# Constriction resistance of a periodic stripe aperture

**Premises and conventions.** A drift layer of uniform, isotropic resistivity $\rho$ fills $y>0$. In the plane $y=0$ it is fed by parallel stripes of width $a$, repeated along $x$ with pitch $p>a$. All stripes are at one potential, and no current crosses $y=0$ between them. The current is steady and ohmic, and nothing varies along the stripes.

One cell is $|x|<p/2$, with its stripe at $|x|<a/2$. By mirror symmetry no current crosses $x=\pm p/2$. Let $V(x,y)$ be the potential of the stripes minus the potential at $(x,y)$. The current density along $+y$ is then $(1/\rho)\,\partial V/\partial y$, and its average over a cell is $J$. A specific resistance is a voltage drop divided by $J$. Two abbreviations are used:

$$k=\sin\frac{\pi a}{2p},\qquad z=x+iy .$$

## Problem 1. A potential that meets the boundary conditions

Define $\zeta=\xi+i\eta$, with $|\xi|\le\pi/2$ and $\eta\ge0$, by

$$\sin\frac{\pi z}{p}=k\sin\zeta .$$

Show that $V=V_0\,\eta$, with constant $V_0$, satisfies Laplace's equation in the cell and all conditions on the stripe, the gaps and the cell sides.

**Solution.** Put $s=\sin(\pi z/p)$. Its real and imaginary parts are

$$s=\sin\frac{\pi x}{p}\cosh\frac{\pi y}{p}+i\cos\frac{\pi x}{p}\sinh\frac{\pi y}{p}.$$

This function maps the half-strip $|x|<p/2$, $y>0$ one-to-one onto the upper half-plane of $s$. In the same way, $s=k\sin\zeta$ maps the half-strip $|\xi|<\pi/2$, $\eta>0$ onto that half-plane. Hence $\zeta$ is an analytic function of $z$ in the cell, and its imaginary part $\eta$ is harmonic.

The boundary of the cell goes to the real axis of $s$:

- On the stripe, $s=\sin(\pi x/p)$ runs from $-k$ to $k$. There $\eta=0$, so $V=0$.
- On the gaps and the cell sides, $|s|>k$. There $\xi=\pm\pi/2$ is constant along the boundary. By the Cauchy–Riemann equations the normal derivative of $\eta$ vanishes, so no current crosses.

## Problem 2. Current through the stripe

Find $V_0$ in terms of $J$, and the current density $j(x)$ that enters through the stripe.

**Solution.** The Cauchy–Riemann equations give $\partial\eta/\partial y=\partial\xi/\partial x$. On the stripe, therefore,

$$j(x)=\frac{V_0}{\rho}\frac{d\xi}{dx},\qquad \sin\xi=\frac1k\sin\frac{\pi x}{p}.$$

Across the stripe $\xi$ rises from $-\pi/2$ to $\pi/2$. The current per unit stripe length is thus $\pi V_0/\rho$. It must equal $pJ$, so

$$V_0=\frac{\rho pJ}{\pi}.$$

Differentiating $\xi(x)$ then gives

$$j(x)=J\,\frac{\cos(\pi x/p)}{\sqrt{k^2-\sin^2(\pi x/p)}},\qquad |x|<\frac a2 .$$

The density diverges at the stripe edges, but its integral is finite. Half of the current enters where $|\xi|<\pi/4$, that is, within $|x|<x_h$ with

$$x_h=\frac p\pi\arcsin\frac{k}{\sqrt2}.$$

## Problem 3. The constant left in the far field

Find $V$ for $y\to\infty$, including its constant term.

**Solution.** For any complex $w$,

$$\sin w=\frac i2\,e^{-iw}\left(1-e^{2iw}\right).$$

Use this on both sides of $\sin(\pi z/p)=k\sin\zeta$, take moduli and then logarithms:

$$\eta=\frac{\pi y}{p}+\ln\frac1k+\ln\left|1-e^{2\pi iz/p}\right|-\ln\left|1-e^{2i\zeta}\right| .$$

As $y\to\infty$, $\eta$ also grows without bound, and the last two logarithms tend to zero. With $V_0=\rho pJ/\pi$,

$$V-\rho Jy\;\longrightarrow\;\frac{\rho pJ}{\pi}\ln\frac1k .$$

The term $\rho Jy$ is the drop of a uniform current. Dividing the constant by $J$ gives the added specific resistance

$$\boxed{\;\Delta R=\frac{\rho p}{\pi}\ln\frac{1}{\sin\!\left(\dfrac{\pi a}{2p}\right)}\;}$$

It equals the resistance of an extra drift length

$$\ell=\frac p\pi\ln\frac1k .$$

For $a\to p$, $k\to1$ and $\Delta R\to0$.

Above the middle of a stripe the excess drop $V-\rho Jy$ rises with $y$ to its far-field constant, whereas above the middle of a gap it falls to the same constant. Both are plotted in units of $\rho pJ$ for $a/p=1/3$. At a distance of one pitch the two curves have practically merged with the far-field value.

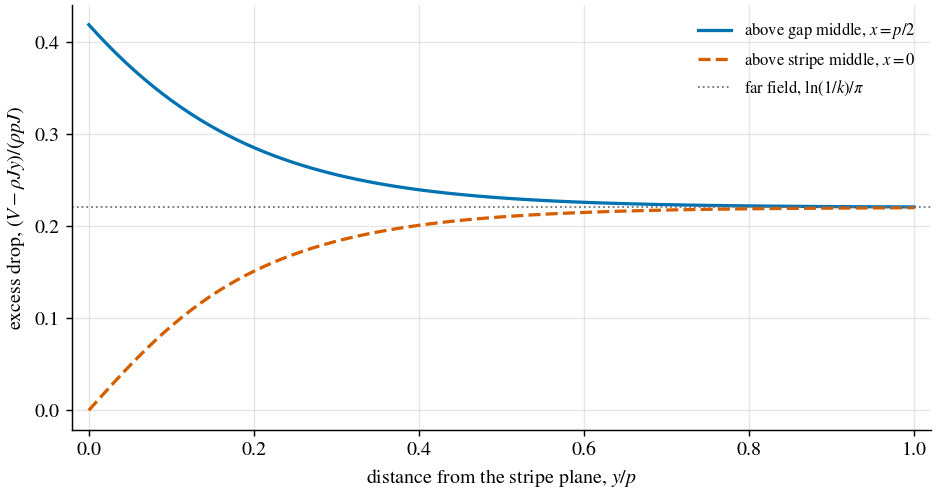

## Problem 4. A flat back contact at finite depth

The layer now ends at $y=t$ on a flat equipotential contact. Put $\tau=\pi t/p$ and let $\sinh\tau\ge k$. Show that the specific resistance $R(t)$ between stripes and back contact obeys

$$\frac{\rho p}{\pi}\operatorname{arcosh}\frac{\sinh\tau}{k}\le R(t)\le\frac{\rho p}{\pi}\operatorname{arsinh}\frac{\cosh\tau}{k},$$

and that $R(t)-\rho t\to\Delta R$ as $t/p\to\infty$.

**Solution.** Let $u$ be the potential drop in the finite layer, with $u=0$ on the stripe and $u=U$ on the back contact. Let $v=V_0\eta$ be the function of Problem 1, carrying the same average current density $J$. Both are harmonic for $0<y<t$, so Green's theorem gives

$$\oint\left(u\,\frac{\partial v}{\partial n}-v\,\frac{\partial u}{\partial n}\right)ds=0 .$$

The stripe contributes nothing because $u=v=0$ there. The gaps and sides contribute nothing because both normal derivatives vanish. Small arcs around the stripe edges drop out as they shrink: near an edge the potentials vary as the square root of the distance $r$ and their gradients as $r^{-1/2}$, so the integrand stays bounded. The back contact remains:

$$U\int\frac{\partial v}{\partial y}\,dx=\int v\,\frac{\partial u}{\partial y}\,dx .$$

The integral on the left is $\rho pJ$, and so is $\int(\partial u/\partial y)\,dx$. By the maximum principle $u\le U$ in the layer, hence $\partial u/\partial y\ge0$ on the back contact. Therefore $U$ is a weighted mean of $v$ over the plane $y=t$, with non-negative weights. It lies between the bounds of $v$ on that plane.

To bound $\eta$ there, use

$$|\sin\zeta|^2=\sin^2\xi+\sinh^2\eta=\cosh^2\eta-\cos^2\xi ,$$

which gives $\sinh\eta\le|\sin\zeta|\le\cosh\eta$. The same identity for $s$ gives $\sinh\tau\le|s|\le\cosh\tau$. Since $|s|=k|\sin\zeta|$,

$$\cosh\eta\ge\frac{\sinh\tau}{k},\qquad \sinh\eta\le\frac{\cosh\tau}{k}.$$

Multiplying the resulting bounds on $\eta$ by $V_0/J=\rho p/\pi$ proves the stated inequality.

For large $\tau$, both inverse functions equal $\tau+\ln(1/k)$ plus a term that tends to zero. Since $(\rho p/\pi)\tau=\rho t$, it follows that $R(t)-\rho t\to\Delta R$.

## Problem 5. A $\beta$-Ga$_2$O$_3$ fin diode

A model of a vertical $\beta$-Ga$_2$O$_3$ fin diode has fins 1 µm wide at a pitch of 3 µm. Below the fin roots lies a drift layer of thickness 10 µm on a flat back contact. The fin roots are taken as equipotential stripes and the trench floors as insulating. The layer has an assumed electron density of 10¹⁶ cm$^{-3}$ and an assumed, isotropic electron mobility of 150 cm$^2$/(V s). Find the added resistance, its share of the one-dimensional value, the uncertainty due to finite thickness, and the width through which half of the current enters.

**Solution.** The resistivity of the model layer is

$$\rho=\frac{1}{q n\mu}= 4.16\ \Omega\,\text{cm}.$$

The one-dimensional value is

$$\rho t= 0.00416\ \Omega\,\text{cm}^2 .$$

Here $a/p=1/3$, so $k=\sin(\pi/6)=1/2$. The result of Problem 3 becomes

$$\Delta R=\frac{\rho p}{\pi}\ln2= 2.75 × 10⁻⁴\ \Omega\,\text{cm}^2 .$$

This is 6.62 % of the one-dimensional value. The equivalent extra drift length is $\ell=$ 0.662 µm, which is independent of the assumed density and mobility. The sum is

$$\rho t+\Delta R= 0.00444\ \Omega\,\text{cm}^2 .$$

For the finite thickness, the two bounds of Problem 4 enclose this sum. They differ by a fraction 2.9 × 10⁻⁹ of $\Delta R$, so the thick-layer formula gives the resistance of this model to within that fraction of $\Delta R$.

Half of the current enters through the central width

$$2x_h= 0.690\ \text{µm}$$

of each fin root, which is 69.0 % of the fin width. The other half enters through the two outer margins.

If fin width and pitch are both halved, $k$ stays the same and $\Delta R$ is halved, because $\Delta R$ is proportional to $p$ at fixed $a/p$.